# Which ion density should go into the layer formula?

A sudden negative voltage $V$ on an electrode drives the electrons away and leaves a layer of bare ions. If the ions have density $n$ everywhere and haven't yet moved, the layer's thickness is

$$s=\sqrt{\frac{2\varepsilon_0V}{en}},$$

where $e$ is the elementary charge and $\varepsilon_0$ the vacuum permittivity.

Here the density dips towards the electrode, in a model profile with a chosen recovery length of 10 mm. The formula accepts only one density, so three candidates are compared with the thickness calculated for the full profile.

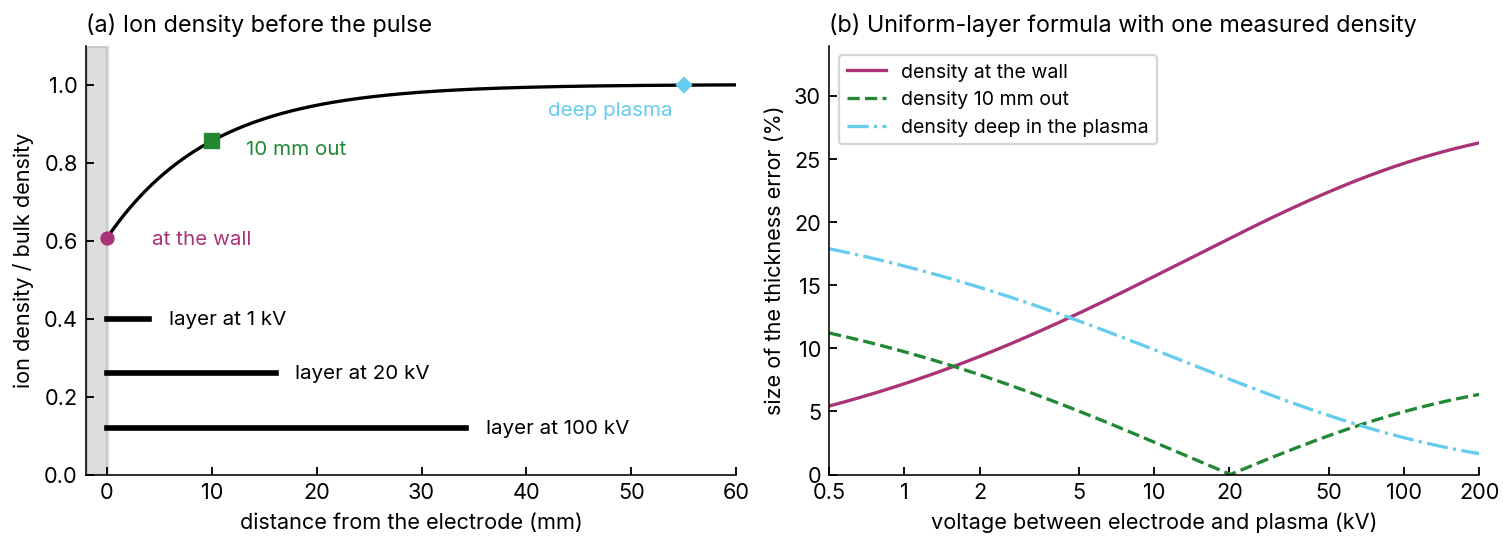

Reading panel (b) to the nearest percent gives:

| Voltage | At the wall | 10 mm out | Deep plasma |
|---:|---:|---:|---:|
| 1 kV | **7** | 10 | 17 |
| 10 kV | 16 | **3** | 10 |
| 100 kV | 25 | 5 | **3** |

Each column wins one row. The two places where the lowest curve changes mark the handovers.

**The outer columns are locked together.** The panel shows only the size of each error. The wall density is too low for the layer as a whole, so it makes $s$ too large; the deep density makes it too small. With these signs, the ratio of the two estimates is

- 1 kV: $1.07/0.83=1.29$
- 10 kV: $1.16/0.90=1.29$
- 100 kV: $1.25/0.97=1.29$

One error rises and the other falls, yet the ratio stays put. It is simply $1/\sqrt{0.61}=1.28$, set by the magenta point in panel (a). The true thickness always lies between the two estimates.

**The middle column changes sign.** Find the voltage where the dashed curve touches zero, then the bar for that voltage in panel (a). Two thirds of the bar's length is about 11 mm, close to the green square. This is no accident: charge contributes to the voltage in proportion to its distance from the electrode, and in a uniform layer the centre of that weighting lies two thirds of the way out. A good single sampling point therefore moves outwards as the layer grows.